Dear colleague,

The number of ligands lost by a chemisorbed precursor has a distribution fixed by the free energies of the successive exchange steps, and its mean and variance are derivatives of one sum. I build this result for you in five problems and apply it to trimethylaluminium in two more.

My premises are these. A precursor $\mathrm{ML}_n$, with a metal atom M and $n$ ligands L, binds to a surface site. In the state $\mathrm{A}_m$, with $m=0,\dots,n$, it has lost $m$ ligands, so $\mathrm{A}_0$ is the intact adduct. Step $m$ is
\begin{equation}
\mathrm{A}_{m-1}+\mathrm{OH(s)}\rightleftharpoons\mathrm{A}_m+\mathrm{HL(g)},
\end{equation}
in which the proton of a surface hydroxyl leaves with a ligand and the oxygen binds to M. The sites are identical and independent, each holds at most one metal atom, and adsorption and all steps are in equilibrium at temperature $T$. The by-product HL is an ideal gas at partial pressure $p$. The hydroxyls form a reservoir of fixed activity $\eta$, which I call the surface proton activity. With $p^\circ$ the standard pressure and $k$ Boltzmann's constant, the chemical potentials per particle are
\begin{equation}
\mu_{\mathrm{HL}}=\mu^\circ_{\mathrm{HL}}+kT\ln x,\qquad
\mu_{\mathrm{OH}}=\mu^\circ_{\mathrm{OH}}+kT\ln\eta,\qquad x=\frac{p}{p^\circ}.
\end{equation}
Let $g_m$ be the standard free energy of $\mathrm{A}_m$, including its vibrations and the number of its equivalent arrangements. The rungs $\Delta g_m$ and the heights $G_m$ of the free-energy ladder are
\begin{equation}
\Delta g_m=g_m-g_{m-1}+\mu^\circ_{\mathrm{HL}}-\mu^\circ_{\mathrm{OH}},\qquad
G_m=\sum_{j=1}^{m}\Delta g_j,\qquad G_0=0.
\end{equation}
A negative rung thus favours ligand loss at $x=\eta=1$.

\subsection*{Problem 1. The weights}

Find the probability $P_m$ that an adsorbed precursor has lost $m$ ligands. Show that it does not depend on the precursor pressure.

\textbf{Solution.} Taking one site from state 0 to state $m$ removes $m$ hydroxyls from their reservoir and adds $m$ molecules to the gas. The change in free energy is
\begin{equation}
\omega_m=g_m-g_0+m(\mu_{\mathrm{HL}}-\mu_{\mathrm{OH}})=G_m+mkT\ln\frac{x}{\eta}.
\end{equation}
Independent sites have the mixing entropy $-k\sum_mP_m\ln P_m$ per occupied site, so the free energy per occupied site is
\begin{equation}
\phi=\sum_{m=0}^{n}P_m\,(\omega_m+kT\ln P_m).
\end{equation}
Under the constraint $\sum_mP_m=1$, it is stationary when $\omega_m+kT(\ln P_m+1)$ has the same value for every $m$. This point is the minimum, because the matrix of second derivatives is diagonal with positive entries $kT/P_m$. Hence $P_m\propto e^{-\omega_m/kT}$, that is,
\begin{equation}\label{eq:weights}
P_m=\frac{K_m\,x^{-m}}{Z},\qquad
Z=\sum_{m=0}^{n}K_m\,x^{-m},\qquad
K_m=\eta^m e^{-G_m/kT}.
\end{equation}

To include empty sites, let the precursor be an ideal gas at pressure $yp^\circ$, and let $B$ be the equilibrium constant for forming $\mathrm{A}_0$ on an empty site. An empty site then has weight 1, and state $m$ has weight $ByK_mx^{-m}$. The occupied fraction is
\begin{equation}
\theta=\frac{ByZ}{1+ByZ}.
\end{equation}
Dividing the probability $ByK_mx^{-m}/(1+ByZ)$ of state $m$ by $\theta$ returns Eq.~\eqref{eq:weights}. The precursor pressure therefore sets the coverage and leaves $P_m$ unchanged. All averages below are per adsorbed metal atom.

\subsection*{Problem 2. Mean and variance}

Express the mean loss $\bar m$ and its variance $\sigma^2$ through $Z$. Show how you can obtain the variance from measurements of the mean.

\textbf{Solution.} Put $u=\ln x$, so that $Z=\sum_mK_me^{-mu}$. At fixed $T$ and $\eta$ the $K_m$ are constants, and each derivative with respect to $u$ brings down a factor $-m$. With angle brackets for averages over $P_m$,
\begin{equation}
\frac{1}{Z}\frac{\partial Z}{\partial u}=-\langle m\rangle,\qquad
\frac{1}{Z}\frac{\partial^2Z}{\partial u^2}=\langle m^2\rangle.
\end{equation}
The second derivative of $\ln Z$ is the second of these expressions minus the square of the first. The central result follows:
\begin{equation}\label{eq:moments}
\bar m=-\left(\frac{\partial\ln Z}{\partial\ln x}\right)_{T,\eta},\qquad
\sigma^2=\langle m^2\rangle-\bar m^2=\left(\frac{\partial^2\ln Z}{\partial(\ln x)^2}\right)_{T,\eta}.
\end{equation}
Since $p^\circ$ is constant, derivatives with respect to $\ln x$ and $\ln p$ coincide. Combining the two formulas gives
\begin{equation}\label{eq:slope}
\frac{\partial\bar m}{\partial\ln p}=-\sigma^2.
\end{equation}
Every state has positive weight, so $\sigma^2>0$ and the mean loss falls monotonically with pressure, from $n$ as $x\to0$ to 0 as $x\to\infty$. The weights contain $\eta$ and $x$ through their ratio, so $\partial\bar m/\partial\ln\eta=+\sigma^2$.

For two of your measurements at pressures $p_a<p_b$, integration of Eq.~\eqref{eq:slope} gives
\begin{equation}\label{eq:secant}
\frac{\bar m(p_a)-\bar m(p_b)}{\ln(p_b/p_a)}
=\frac{1}{u_b-u_a}\int_{u_a}^{u_b}\sigma^2\,du.
\end{equation}
The quotient on the left is thus the variance averaged over that interval of $\ln p$.

\subsection*{Problem 3. The most probable fragment}

Find the pressure range in which state $m$ is the most probable, and bound the share that an intermediate state, $0<m<n$, can reach.

\textbf{Solution.} By Eq.~\eqref{eq:weights}, neighbouring states have the ratio
\begin{equation}\label{eq:ratio}
\frac{P_m}{P_{m-1}}=\frac{p_m}{p},\qquad
p_m=p^\circ\eta\,e^{-\Delta g_m/kT},
\end{equation}
so they are equally probable at the crossover pressure $p_m$. If the rungs increase with $m$, then $p_1>p_2>\dots>p_n$. For $p_{m+1}<p<p_m$ the probabilities then rise up to state $m$ and fall beyond it, which makes $m$ the most probable state. State 0 takes this role above $p_1$, and state $n$ below $p_n$.

The quotient of two successive ratios contains neither $p$ nor $\eta$:
\begin{equation}\label{eq:gap}
\frac{P_m^2}{P_{m-1}P_{m+1}}=\exp\frac{\Delta g_{m+1}-\Delta g_m}{kT}.
\end{equation}
If $\Delta g_{m+1}<\Delta g_m$, the right side is below 1, and at every pressure at least one neighbour is more probable than state $m$.

For the bound, use $P_{m-1}+P_m+P_{m+1}\le1$ and then the inequality between the arithmetic and geometric means:
\begin{equation}
\frac{1}{P_m}\ge1+\frac{p}{p_m}+\frac{p_{m+1}}{p}\ge1+2\sqrt{\frac{p_{m+1}}{p_m}}.
\end{equation}
In terms of the rungs this reads
\begin{equation}\label{eq:cap}
P_m\le\left[1+2\exp\left(-\frac{\Delta g_{m+1}-\Delta g_m}{2kT}\right)\right]^{-1}.
\end{equation}
Finally, Eqs.~\eqref{eq:weights} and \eqref{eq:moments} give $\partial\ln P_m/\partial u=\bar m-m$. Because $\bar m$ falls monotonically, $P_m$ has a single maximum, at the pressure where $\bar m=m$.

\subsection*{Problem 4. Equivalent, independent ligands}

Suppose that each ligand leaves with the same standard free energy $\varepsilon$, whatever has happened to the others. Find the relation between variance and mean.

\textbf{Solution.} State $m$ has $\binom{n}{m}$ equivalent arrangements, so $G_m=m\varepsilon-kT\ln\binom{n}{m}$. With $\kappa=\eta e^{-\varepsilon/kT}$, the binomial theorem gives
\begin{equation}
Z=\sum_{m=0}^{n}\binom{n}{m}\left(\frac{\kappa}{x}\right)^m=\left(1+\frac{\kappa}{x}\right)^n.
\end{equation}
Define $q=\kappa/(x+\kappa)$, for which $\partial q/\partial u=-q(1-q)$. Equation~\eqref{eq:moments} yields $\bar m=nq$ and the variance
\begin{equation}\label{eq:binomial}
\sigma^2_{\mathrm{ind}}=nq(1-q)=\bar m\left(1-\frac{\bar m}{n}\right).
\end{equation}
Within my premises, a measured slope $-\partial\bar m/\partial\ln p$ different from this value rules out equivalent, independent ligands.

\subsection*{Problem 5. Temperature}

Let $\Delta g_m=\Delta h_m-T\Delta s_m$, with constant step enthalpies and entropies. Find the change of $\bar m$ with temperature at fixed $p$ and $\eta$, and the change of pressure that compensates it.

\textbf{Solution.} Put $H_m=\sum_{j=1}^{m}\Delta h_j$, with $H_0=0$. Then $\partial\ln K_m/\partial T=H_m/kT^2$, and therefore $\partial\ln Z/\partial T=\langle H\rangle/kT^2$. The difference of these is $\partial\ln P_m/\partial T$. Multiplying it by $mP_m$ and summing over $m$ gives
\begin{equation}\label{eq:temp}
\left(\frac{\partial\bar m}{\partial T}\right)_{p,\eta}=\frac{C}{kT^2},\qquad
C=\langle mH\rangle-\bar m\langle H\rangle.
\end{equation}
Heating increases the loss when the covariance $C$ is positive. Together with Eq.~\eqref{eq:slope}, we have $d\bar m=(C/kT^2)\,dT-\sigma^2\,d\ln p$, so you keep the mean loss constant by following
\begin{equation}\label{eq:comp}
\left(\frac{\partial\ln p}{\partial T}\right)_{\bar m,\eta}=\frac{C}{kT^2\sigma^2}.
\end{equation}

\subsection*{Problem 6. Trimethylaluminium on hydroxylated alumina}

Take $\mathrm{ML}_n=\mathrm{Al(CH_3)_3}$ on hydroxylated $\mathrm{Al_2O_3}$, so that $n=3$ and HL is methane. States 0 to 3 are the adduct, $\mathrm{(O)Al(CH_3)_2}$, $\mathrm{(O)_2AlCH_3}$ and $\mathrm{(O)_3Al}$, where (O) is a surface oxygen. The conditions are $T=450$~K and $p^\circ=100$~kPa.

I assume the step enthalpies $-0.5$, $0.5$ and $0.7$~eV, an entropy of $1$~meV/K for each step, and $\eta=0.1$. I also assume one site per $4$ hexagonal basal cells of corundum, with all sites occupied ($ByZ\to\infty$). For the cell edge I take the compiled lattice constant $a=4.7589$~\AA{} (Lallet 2009), without thermal expansion. The results rest on the assumed parameters and on equilibrium with methane, so they belong to this model and not to the material.

Find the distribution between $1$ and $10000$~Pa of methane and the largest share of the monomethyl fragment. At $100$~Pa, find the methyl density and the response to temperature.

\textbf{Solution.} The rungs are $-0.95$, $0.05$ and $0.25$~eV, in increasing order. Equation~\eqref{eq:ratio} puts $p_1$ above the whole range and gives $p_2=2.75$~kPa and $p_3=15.9$~Pa. The most probable fragment is therefore methyl-free aluminium below $p_3$, the monomethyl fragment between $p_3$ and $p_2$, and the dimethyl fragment in the rest of the range. Equations~\eqref{eq:weights} and \eqref{eq:moments}, with $Z=1+K_1/x+K_2/x^2+K_3/x^3$, give these values:

\begin{center}
\begin{tabular}{rccccc}
\hline
$p$ (Pa) & $P_1$ & $P_2$ & $P_3$ & $\bar m$ & $\sigma^2$\\
\hline
1 & 0 & 0.059 & 0.941 & 2.941 & 0.056\\
10 & 0.001 & 0.386 & 0.612 & 2.611 & 0.240\\
100 & 0.030 & 0.837 & 0.133 & 2.102 & 0.153\\
1000 & 0.263 & 0.725 & 0.011 & 1.748 & 0.211\\
10000 & 0.784 & 0.216 & 0 & 1.217 & 0.170\\
\hline
\end{tabular}
\end{center}

The share of the adduct grows with pressure, since $\partial\ln P_0/\partial u=\bar m>0$, and at the top of the range $\log_{10}P_0=-10.7$. The monomethyl share peaks where $\bar m=2$, at $209$~Pa. Its value there is $0.868$, which agrees with the bound of Eq.~\eqref{eq:cap} to the figures shown. No choice of methane pressure gives a purer monomethyl layer at this temperature.

The plot below shows the shares $P_1$, $P_2$ and $P_3$ against methane pressure at $T=450$~K and $\eta=0.1$, with the assumed rungs. As you raise the pressure, the lead passes from methyl-free aluminium to the monomethyl fragment at $p_3=15.9$~Pa, and on to the dimethyl fragment at $p_2=2.75$~kPa. The monomethyl share peaks midway between these crossovers on the logarithmic axis, where it all but touches the horizontal line that marks the bound of Eq.~\eqref{eq:cap}.

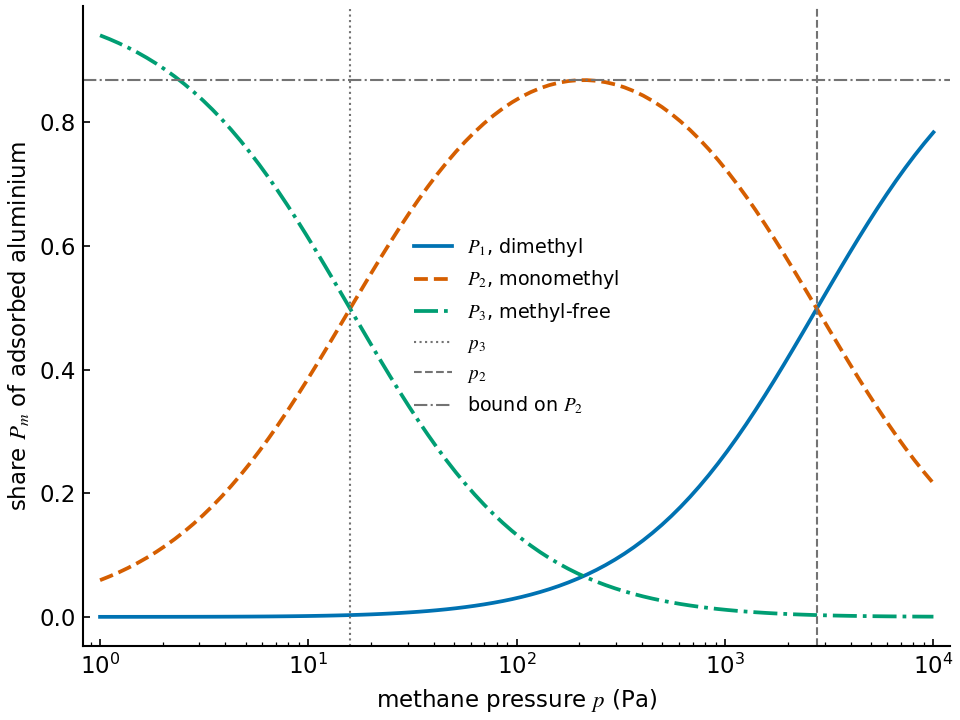

At $100$~Pa the variance is $0.153$, smaller than the value $0.629$ that Eq.~\eqref{eq:binomial} gives for independent ligands with the same mean. If you raise the pressure from there to $1000$~Pa, the mean loss falls by $0.354$, and Eq.~\eqref{eq:secant} turns this into an averaged variance of $0.154$.

A basal cell has the area $\sqrt3\,a^2/2$, so the site density is $n_s=1.27$~nm$^{-2}$. At $100$~Pa the layer has released $n_s\bar m=2.68$ methane molecules per nm$^2$ and retains $n_s(3-\bar m)=1.14$ methyl groups per nm$^2$. The covariance at this pressure is $C=0.100$~eV, and Eq.~\eqref{eq:temp} gives $\partial\bar m/\partial T=0.0057$~K$^{-1}$. By Eq.~\eqref{eq:comp}, you offset heating by raising $\ln p$ at the rate $0.0376$~K$^{-1}$.

\subsection*{Problem 7. From your readings back to the ladder}

Let $r$ be the number of methyl groups per adsorbed aluminium atom, and $r'=\partial r/\partial\ln p$ its slope at fixed $T$ and $\eta$. Take the made-up readings $r=0.90$ and $r'=0.15$ at $100$~Pa and $450$~K. With the premise $P_0=0$, recover the distribution and the last two rungs.

\textbf{Solution.} Since $r=3-\bar m$, Eq.~\eqref{eq:slope} gives $r'=\sigma^2$. Put $\delta=\bar m-2=1-r$. The variable $m-2$ takes the values $-1$, 0 and 1, so its first two moments are
\begin{equation}
P_3-P_1=\delta,\qquad P_3+P_1=r'+\delta^2.
\end{equation}
Solving these and using the normalisation, we find
\begin{equation}
P_1=\frac{r'+\delta^2-\delta}{2},\qquad
P_2=1-r'-\delta^2,\qquad
P_3=\frac{r'+\delta^2+\delta}{2}.
\end{equation}
Your readings thus give dimethyl, monomethyl and methyl-free shares of $0.03$, $0.84$ and $0.13$. Inverting Eq.~\eqref{eq:ratio} yields
\begin{equation}
\Delta g_m=kT\ln\frac{\eta\,P_{m-1}}{x\,P_m},
\end{equation}
so that, with the assumed $\eta$, $\Delta g_2=0.049$~eV and $\Delta g_3=0.251$~eV. Their difference follows from Eq.~\eqref{eq:gap} without the value of the proton activity: the methyl content and its slope with methane pressure give you $\Delta g_3-\Delta g_2=kT\ln[P_2^2/(P_1P_3)]=0.202$~eV.